We sought the d-band filling that best secures a bond energy of −8.2 eV per atom or lower in a model bcc metal. The bond energy is the sum of the occupied level energies, measured from the atomic d level. It was computed in a tight-binding model with d orbitals only, and the hopping integrals were held fixed while the number of d electrons per atom, $N_d$, was varied (Figure 1).

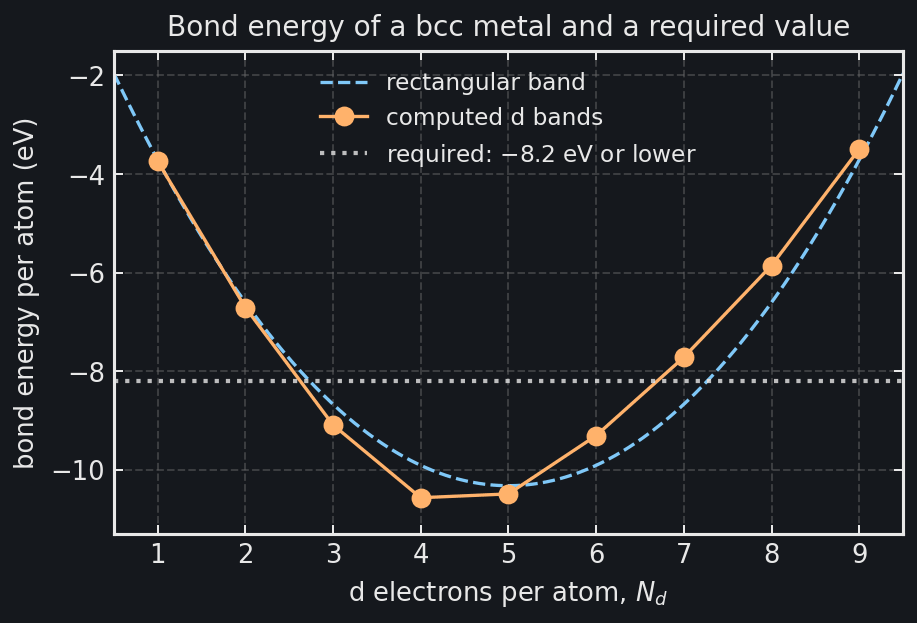

**Figure 1.** Bond energy per atom against d-band filling. Orange points: computed bcc d bands, joined by straight lines as a guide. Blue dashed curve: a rectangular band (constant density of states) with the same mean square level energy. Dotted line: the requirement, met on or below it. Repulsion between atoms is not included, so these are not cohesive energies.

The rectangular band admits five whole-number fillings. The computed bands admit only four: the filling lost is the one where the dotted line passes between the orange point and the blue curve. The slope shows why the right-hand side is less favourable. Each step in $N_d$ changes the bond energy by the mean energy of the levels just filled. From $N_d=5$ to 6 the blue curve rises by about 0.4 eV, but the orange points rise by about 1.2 eV, so the sixth electron enters levels that are much more antibonding than the rectangular band predicts. Matching the mean square energy sets the overall scale of bonding, but not this asymmetry.

The two deepest points differ by only about 0.1 eV, so depth alone hardly separates them. Tolerance to a change in filling does. If $N_d$ may shift by one electron either way, a design centred on 4 has its weakest case at about −9.1 eV, a margin of 0.9 eV. Centred on 5, the weakest case is about −9.3 eV, a margin of 1.1 eV. We therefore choose $N_d=5$ for this model metal.

Cost: a run of the calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
